## Question

I stress an SiO₂/Al₂O₃ gate stack at 200 °C with a bipolar square voltage of 0.02 Hz. Both layers leak. What is the field in the SiO₂ interlayer during the positive half-cycle once the response is periodic? Which combinations of thickness, permittivity, conductivity, period and temperature decide whether it is capacitive or resistive?

## Answer

**Model and conventions.** Layer 1 is the SiO₂ interlayer and layer 2 the Al₂O₃. Each has thickness $d_i$, constant permittivity $\varepsilon_i$ and constant ohmic conductivity $\sigma_i$. The voltage jumps instantaneously between $-V_0$ and $+V_0$ every $P/2$, and $t=0$ is a jump to $+V_0$. Fields count as positive along the field that $+V_0$ applies. Per unit area, let $C_i=\varepsilon_i/d_i$ and $G_i=\sigma_i/d_i$.

### The periodic field

The layer voltages add up to the applied voltage, and the total current density (conduction plus displacement) is the same in both layers. Eliminating $E_2$ gives, for $0<t<P/2$,

$$u\,\frac{dE}{dt}+E=E_r,\qquad u=\frac{C_1+C_2}{G_1+G_2},\qquad E_r=\frac{V_0}{d_1}\frac{G_2}{G_1+G_2}.$$

Hence $E=E_r+A\,e^{-t/u}$. During an instantaneous jump the conduction current transfers no charge, so the voltage step $2V_0$ divides capacitively and $E$ jumps by $2E_c$, with

$$E_c=\frac{V_0}{d_1}\frac{C_2}{C_1+C_2}.$$

The free solution decays, so there is one periodic solution. Shifting it by $P/2$ and reversing its sign gives a periodic solution of the same problem, so $E(t+P/2)=-E(t)$. The field just before $t=0$ is therefore minus the field at the end of the positive half-cycle:

$$E_r+A=-\left(E_r+A\,e^{-P/2u}\right)+2E_c .$$

Solving for $A$ gives

$$\boxed{E(t)=E_r+\frac{2(E_c-E_r)\,e^{-t/u}}{1+e^{-P/2u}}}\qquad 0<t<P/2 .$$

### Dimensional analysis

The nine inputs $V_0,d_1,d_2,\varepsilon_1,\varepsilon_2,\sigma_1,\sigma_2,t,P$ contain four independent dimensions (volt, metre, second, ampere), which leaves five dimensionless groups. The solution needs fewer. With

$$\theta=\frac{P}{2u},\qquad r=\frac{E_r}{E_c}=\frac{u}{\varepsilon_2/\sigma_2},$$

the ratio $E/E_c$ depends on $t/u$, $\theta$ and $r$. The amplitude $V_0$ sets the scale of the field and leaves its shape unchanged.

The values at the start and end of the half-cycle, and the mean over it, are

$$E_{\rm start}=E_c-(E_r-E_c)\tanh\frac{\theta}{2},\qquad E_{\rm end}=E_c+(E_r-E_c)\tanh\frac{\theta}{2},$$

$$\bar E=E_r+(E_c-E_r)\,\frac{\tanh(\theta/2)}{\theta/2}.$$

### Short and long periods

**Short period, $\theta\ll1$.** With $x=2t/P$, expansion gives

$$E\approx E_c+(E_c-E_r)\left[\theta\left(\tfrac12-x\right)-\tfrac12x(1-x)\theta^2\right],\qquad \bar E\approx E_c-(E_c-E_r)\frac{\theta^2}{12}.$$

The field is capacitive with a linear ramp. The ramp averages to zero, so the mean is corrected in second order.

**Long period, $\theta\gg1$.** Here $\tanh(\theta/2)\approx1-2e^{-\theta}$, so

$$E_{\rm start}\approx2E_c-E_r,\qquad E_{\rm end}\approx E_r,\qquad \bar E\approx E_r+\frac{2(E_c-E_r)}{\theta}.$$

The end values approach their limits exponentially, the mean as $1/P$.

**Crossover.** For the end values, the leading forms $\theta/2$ and $1$ of $\tanh(\theta/2)$ meet at $\theta=2$. For the mean, $1$ and $2/\theta$ meet at the same point. Both give $P=4u$, or $f=1/(4u)$.

**Time within the half-cycle.** For $t\ll u$, $E\approx E_{\rm start}+(E_r-E_{\rm start})\,t/u$. This tangent reaches $E_r$ at $t=u$, which is the crossover in time. When $\theta\gg1$ and $t\gg u$, the remainder is $E-E_r\approx2(E_c-E_r)e^{-t/u}$.

### Permittivity and conductivity

Let $a=C_2/C_1$, $g=G_2/G_1$ and $\tau_1=\varepsilon_1/\sigma_1$. Then $u=\tau_1(1+a)/(1+g)$.

| Quantity | Small ratio | Large ratio | Crossover |
|---|---|---|---|
| $E_cd_1/V_0$ | $a(1-a)$ | $1-1/a$ | $a=1$ |
| $E_rd_1/V_0$ | $g(1-g)$ | $1-1/g$ | $g=1$ |
| $u/\tau_1$ at fixed $a$ | $(1+a)(1-g)$ | $(1+a)(1-1/g)/g$ | $g=1$ |

### Thickness

Let $\delta=d_1/d_2$, $\kappa=\varepsilon_2/\varepsilon_1$ and $\gamma=\sigma_2/\sigma_1$, so that $a=\kappa\delta$ and $g=\gamma\delta$. Then

$$r=\frac{\gamma}{\kappa}\,\frac{1+\kappa\delta}{1+\gamma\delta}\approx
\begin{cases}\dfrac{\gamma}{\kappa}\left[1+(\kappa-\gamma)\delta\right], & \delta\to0,\\[2mm] 1+\left(\dfrac1\kappa-\dfrac1\gamma\right)\dfrac1\delta, & \delta\to\infty.\end{cases}$$

The crossovers lie at $\delta=1/\gamma$ for $E_r$ and $\delta=1/\kappa$ for $E_c$.

### When the interlayer field starts out reversed

If $r>2$, the long-period start value $2E_c-E_r$ is negative: the interlayer field opposes the applied voltage at first. In terms of the layers, $r>2$ means

$$\frac{d_1}{d_2}<\frac{\varepsilon_1}{\varepsilon_2}-\frac{2\sigma_1}{\sigma_2}.$$

Setting $E_{\rm start}=0$ gives the shortest period for reversal, and setting $E(t_0)=0$ gives its duration:

$$P^*=2u\ln\frac{r}{r-2},\qquad t_0=u\ln\frac{2(r-1)}{r(1+e^{-\theta})}\quad(P>P^*).$$

As $r\to2^+$, $P^*$ diverges logarithmically. For $r\gg2$, $P^*\approx4(\varepsilon_2/\sigma_2)(1+1/r)$.

### Numbers for the stack at 200 °C

Take a model stack with $d_1$ = 2 nm, $d_2$ = 8 nm and $V_0$ = 1 V. The relative permittivities, 3.9 for layer 1 and 9 for layer 2, are assumed. So are the conductivities at this temperature, 10⁻¹² S/m and 10⁻¹⁰ S/m. The results belong to this model.

- Relaxation time: $u$ = 2.09 s.
- Capacitive and resistive fields: $E_c$ = 0.183 V/nm and $E_r$ = 0.481 V/nm, so $r$ = 2.63.
- Capacitive–resistive crossover: $f=1/(4u)$ = 0.119 Hz.
- Reversal: below $1/P^*$ = 0.167 Hz.

| $f$ (Hz) | $\theta$ | $E_{\rm start}$ (V/nm) | $E_{\rm end}$ (V/nm) | $\bar E$ (V/nm) |
|---|---|---|---|---|
| 0.02 | 11.9 | −0.115 | 0.481 | 0.431 |
| 0.2 | 1.19 | 0.0236 | 0.342 | 0.214 |
| 2 | 0.119 | 0.165 | 0.201 | 0.183 |

At 0.02 Hz the stack is on the resistive side. Its interlayer field is reversed for the first 0.449 s of each positive half-cycle, then rises towards $E_r$.

Frequency $f$ is varied in the plot of $E_{\rm start}$, $E_{\rm end}$ and $\bar E$, with $d_1$ = 2 nm, $d_2$ = 8 nm, $V_0$ = 1 V and the permittivities and conductivities of the model stack at 200 °C held fixed. Towards high frequency all three fields approach $E_c$. Towards low frequency the end value settles at $E_r$ sooner than the mean does, while the start value turns negative.

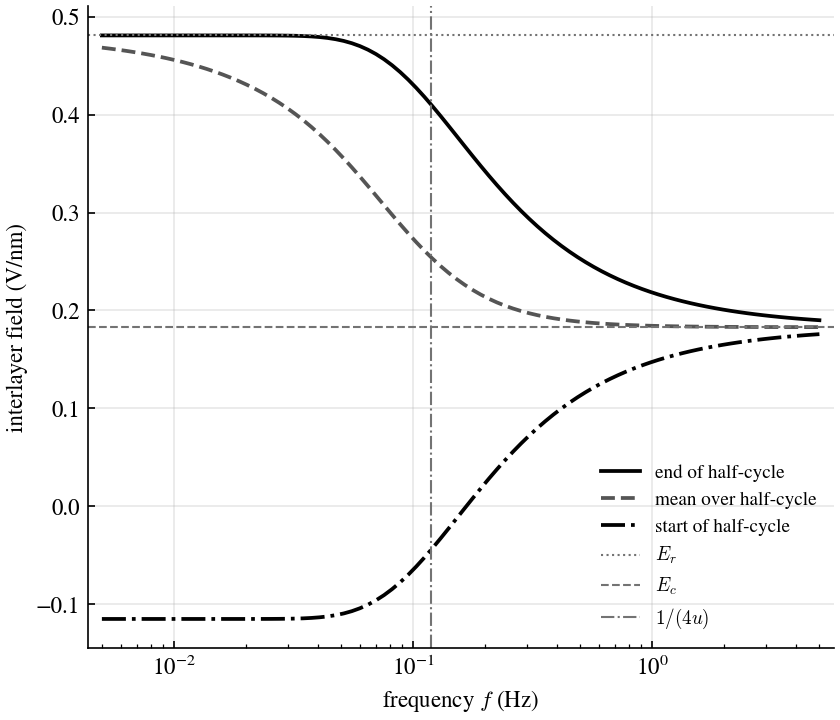

The thickness crossovers at fixed $d_2$ are $d_1$ = 0.0800 nm for $E_r$ and 3.47 nm for $E_c$. The chosen interlayer lies between them. Reversal is possible for $d_1$ below 3.31 nm.

### Temperature

Let both conductivities follow $e^{-E_a/k_BT}$ with the same assumed activation energy $E_a$ = 0.6 eV, and let the permittivities stay constant. Then $r$ does not change, and with $T_0$ the absolute temperature of the stack above (its Celsius value plus 273.15, in kelvin),

$$u(T)=u(T_0)\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

Cooling lengthens $u$ and drives the stack towards the capacitive limit; heating drives it towards the resistive one. At fixed $P$, the condition $P=4u(T)$ gives

$$\frac1{T_\times}=\frac1{T_0}+\frac{k_B}{E_a}\ln\frac{P}{4u(T_0)}.$$

At 0.02 Hz this crossover lies at 149 °C. Replacing $4u(T_0)$ by $P^*(T_0)$ gives the onset of reversal, 140 °C. In this model the stack at 200 °C is above both.